**What is compared.** Two 775 µm silicon wafers bond in a gas, either with both free to bend or with one held rigid by a chuck. The front is straight and moves at steady speed $V$. Each wafer is a thin elastic plate with small slopes, and weight and inertia are left out. The bending stiffness per unit width is $D$, the energy gained per bonded area is $W$, and the gas has viscosity $\eta$. The bonded faces keep a residual gap $h_0$, the gap scale. $W$, $\eta$ and $h_0$ are the same in both cases. Two results, derived below, are used at once: $V\propto D^{-1/4}$, and a free pair acts as one plate of stiffness $D_1D_2/(D_1+D_2)$ on a rigid base.

**A wrong attempt: how thick is the single wafer that matches the free pair?** *This argument is wrong and its answer is false.*

1. For two identical wafers the pair stiffness is $D/2$.
2. The pair is therefore $2^{1/4}$ times faster than the same wafer against a rigid one.
3. Stiffness is proportional to thickness, $D\propto t$, so $V\propto t^{-1/4}$.
4. A single wafer of stiffness $D/2$ has thickness $t/2$. Against a rigid wafer, one of 387.5 µm should bond as fast as the free pair.

**The symptom.** Units expose the attempt. In $D\,w''''=p$, with deflection $w$ and pressure $p$, the stiffness has the unit N m. An elastic modulus times a thickness has the unit N/m, so two powers of length are missing.

The number confirms it. Take (001) wafers with the front advancing along [100]. Strain along the front is zero and stress normal to the wafer is zero, which gives the modulus

$$B=C_{11}-\frac{C_{12}^2}{C_{11}} .$$

With $C_{11}$ = 165.64 GPa and $C_{12}$ = 63.94 GPa (compiled values, Oses 2018), $B$ = 141 GPa. The plate formula $D=Bt^3/12$, derived below, gives the free pair 2.73 N m, but the proposed substitute 0.683 N m. The two were supposed to be equal.

**The faulty line.** It is line 3. Lines 1 and 2 stand, and line 4 inherits the fault.

**Mending line 3: where the cube comes from.** At curvature $\kappa$, a layer at height $z$ from the mid-plane has strain of magnitude $\kappa |z|$ and stress of magnitude $B\kappa |z|$. Its lever arm is again $|z|$, so the moment per unit width is

$$M=\kappa\int_{-t/2}^{t/2}Bz^2\,dz=\frac{Bt^3}{12}\,\kappa,\qquad D=\frac{Bt^3}{12}.$$

One power of $t$ comes from the amount of material, one from the strain and one from the lever arm.

**Why two free wafers reduce to one plate.** Let $u_1$ and $u_2$ be the upward displacements of the upper and lower wafer from the flat bonded state, and $h=h_0+u_1-u_2$ the gap. The excess gas pressure $p$ pushes the wafers apart:

$$D_1u_1''''=p,\qquad D_2u_2''''=-p .$$

Hence $D_1u_1+D_2u_2$ has zero fourth derivative. Far ahead of the front, moments and shear forces vanish, so this sum is linear. At the front both displacements and both slopes are zero, so the sum is zero everywhere ahead of it. Therefore

$$u_1=\frac{D_2}{D_1+D_2}(h-h_0),\qquad u_2=-\frac{D_1}{D_1+D_2}(h-h_0),$$

$$D_*h''''=p,\qquad D_*=\frac{D_1D_2}{D_1+D_2}.$$

The limit $D_2\to\infty$ describes the wafer on the chuck and gives $D_*=D_1$.

**Why the adhesion condition uses the same stiffness.** Let the front advance by $da$, flattening a strip of curvature $\kappa$. Per unit width of front, the strip gives up bending energy $\tfrac12M\kappa\,da$. Its outer end turns through $\kappa\,da$ against the moment $M$, which costs $M\kappa\,da$. The net cost is $\tfrac12M\kappa\,da$ for each wafer, and $W\,da$ pays for both:

$$W=\tfrac12D_1u_1''^2+\tfrac12D_2u_2''^2=\tfrac12D_*\,h''^2\quad\text{at the front.}$$

The pressure is finite there and the strip's displacement is of order $da^2$, so pressure work does not enter at first order.

**How the gas sets the speed.** Treat the gas as a thin viscous film of constant density without slip at the walls. Its flux per unit width is $-h^3p'/(12\eta)$. Let $\xi=x-V\tau$ be the distance ahead of the front, with $\tau$ the time; primes are derivatives along $\xi$. Mass conservation makes flux minus $Vh$ constant. Behind the front a film of thickness $h_0$ is sealed in at rest, so the constant is $-Vh_0$:

$$D_*h'''''=p'=-12\eta V\,\frac{h-h_0}{h^3}.$$

**Where the power $-1/4$ comes from.** Put $h=h_0H(X)$ and $\xi=\ell X$, with $\ell=(D_*h_0^2/W)^{1/4}$. Then

$$H'''''=-v\,\frac{H-1}{H^3},\qquad V=v\,\frac{Wh_0}{12\eta\,\ell}.$$

The conditions become $H=1$, $H'=0$ and $H''=\sqrt2$ at $X=0$, while $H''$, $H'''$ and $H''''$ tend to zero far ahead. No stiffness remains in this problem. A solution for one stiffness therefore carries over to any other with the same pure number $v$. Comparing corresponding solutions,

$$V=v\,\frac{W^{5/4}h_0^{1/2}}{12\,\eta\,D_*^{1/4}}.$$

The factor $h_0^{1/2}$ is the reason for the proviso of equal gap scale: a change of $h_0$ between the two cases would multiply the speed ratio by the square root of the ratio of the gaps.

**The mended result.** For identical wafers $D_*=D/2$ when both are free and $D_*=D$ when one is held rigid, so

$$\frac{V_{\rm free}}{V_{\rm chuck}}=2^{1/4}.$$

This is 1.19. Since $D\propto t^3$, changing the thickness of the bending wafer on the chuck, or of both free wafers together, gives

$$V\propto t^{-3/4}.$$

The single wafer that matches the free pair satisfies $t_{\rm eq}^3=t^3/2$, hence $t_{\rm eq}=t/2^{1/3}$, or 615 µm.

**The size of the error.** The speeds below are relative to one free wafer of thickness $t$ = 775 µm against a rigid one.

| Arrangement | $D_*$ (N m) | Relative speed |
|---|---:|---:|
| One free wafer of thickness $t$, one rigid | 5.47 | 1 |
| Two free wafers of thickness $t$ | 2.73 | 1.19 |
| One free wafer of thickness $t/2$, one rigid | 0.683 | 1.68 |
| One free wafer of thickness $t/2^{1/3}$, one rigid | 2.73 | 1.19 |

The wrong substitute is 37.0 percent thinner than the right one. Its front runs 41.4 percent faster than that of the free pair it was meant to match. Its stiffness is too small by a factor of 4, and the fourth root turns this into a factor of $\sqrt2$ in speed.

Mending line 3 replaces $V\propto t^{-1/4}$ by $V\propto t^{-3/4}$, and the figure plots both laws for a single wafer against a rigid one, relative to the speed at 775 µm, with $W$, $\eta$, $h_0$ and the modulus $B$ held fixed. The wrong curve meets the level of the free pair at 387.5 µm, the mended one already at 615 µm. At the thinner wafer the mended curve lies well above that level.

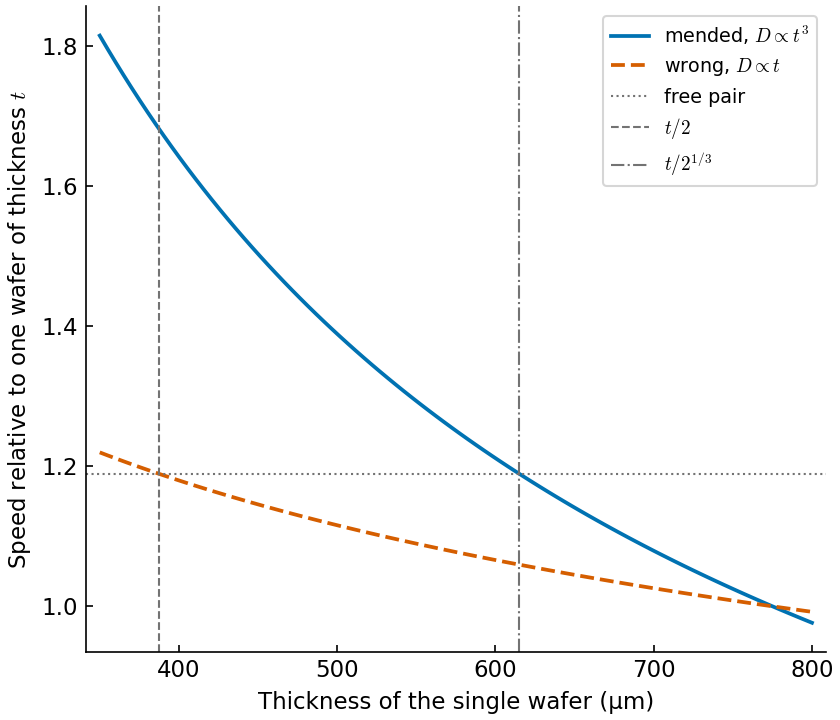

